# Reading convergence from a logarithmic contribution plot

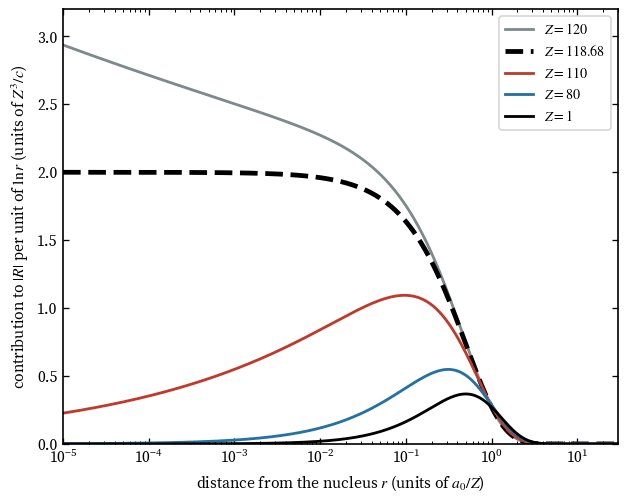

The magnetic coupling between a nucleus and a 1s electron depends on an integral over distance,

$$R=\int_0^\infty \frac{PQ}{r^2}\,dr,$$

where $P$ and $Q$ are the large and small radial components of the Dirac orbital. The curves show where $|R|$ comes from in one-electron ions of nuclear charge $Z$, with the nucleus treated as a point charge and a point magnetic dipole. They also show why this integral exists for some charges and not for others.

## 1. Measure area in decades

The vertical axis gives the contribution per unit of $\ln r$, so equal areas under one curve are equal contributions to its $|R|$. One decade has a width of $\ln 10\approx2.3$. A curve of height $h$ across a decade therefore contributes $2.3\,h$.

The unit, $Z^3/c$, is the nonrelativistic value of $|R|$ for the same ion, so it changes from curve to curve. A curve's total area, if finite, is the factor by which relativity enlarges the integral at that charge. For $Z=1$ it is almost exactly 1.

## 2. Find the power law on the left

Close to the nucleus, $P$ and $Q$ both vary as $r^\gamma$, with $\gamma=\sqrt{1-(Z/c)^2}$ and $c\approx137$ in atomic units. The plotted height is the integrand times $r$, so it varies as $r^s$ with

$$s=2\gamma-1.$$

Get $s$ for the red curve from two heights. It is about 0.23 at the left edge and 0.55 at $10^{-3}$, two decades further on:

$$s\approx\frac{\ln(0.55/0.23)}{\ln 100}\approx0.19.$$

The peak provides a second measurement. The full curve has the shape $r^s e^{-2r}$, with $r$ in the units of the axis, and its maximum lies at $r=s/2$. Find the top of the red curve, read its position and double it. The two estimates use different parts of the curve and should agree.

## 3. Add what lies outside the frame

The axis stops at $10^{-5}$, but the integral continues to zero. For a power law with positive $s$, the missing area is the height at the edge divided by $s$. For red this gives

$$\frac{0.23}{0.19}\approx1.2.$$

The unseen piece alone is larger than the entire nonrelativistic integral for this ion. Still, it is finite: the total area for $Z=110$ is $1/[\gamma(2\gamma-1)]\approx8.7$, so about 14% lies beyond the left edge.

## 4. Look for the curve that stops falling

Now follow the dashed curve to the left. Read the height at which it levels off and multiply by 2.3. That is the contribution of every further decade, each time more than four times the entire nonrelativistic integral at this charge. There are infinitely many decades before $r=0$, so the sum has no limit.

This is the case $s=0$, or $\gamma=\tfrac12$, reached at $Z=\sqrt3\,c/2$. The peak rule tells the same story: as $s$ shrinks, the maximum moves towards the nucleus, and at the threshold there is none left at any finite distance. For the grey curve $s$ is negative, and each inward decade contributes more than the one before.

## 5. Ask which quantity has failed

The orbital itself is still normalizable at the threshold. Its norm contains $r^{2\gamma}$, which is harmless at the origin for any positive $\gamma$. The coupling integral contains $r^{2\gamma-2}$, because the vector potential of a point dipole supplies an extra $1/r^2$. An electron state can thus have a finite norm while its first-order magnetic coupling diverges.

## 6. Put the nucleus on the axis

A nuclear length of 7 fm is $1.32\times10^{-4}\,a_0$. At the threshold charge, it falls at

$$118.68\times1.32\times10^{-4}\approx0.016$$

on the horizontal axis. Mark that place on the dashed curve: nearly all of the plateau lies to its left, in a region where a real nucleus is no longer a point.

With the charge spread out, the potential at the centre is finite. Then $P$ starts as $r$ and $Q$ as $r^2$, so the integrand $PQ/r^2$ vanishes as $r$, and the height on this plot as $r^2$. Each decade deep inside the nucleus then contributes about a hundred times less than its outer neighbour. The integral converges even if the magnetic dipole is kept pointlike: spreading the charge is enough to bring the left end of the curve down to zero.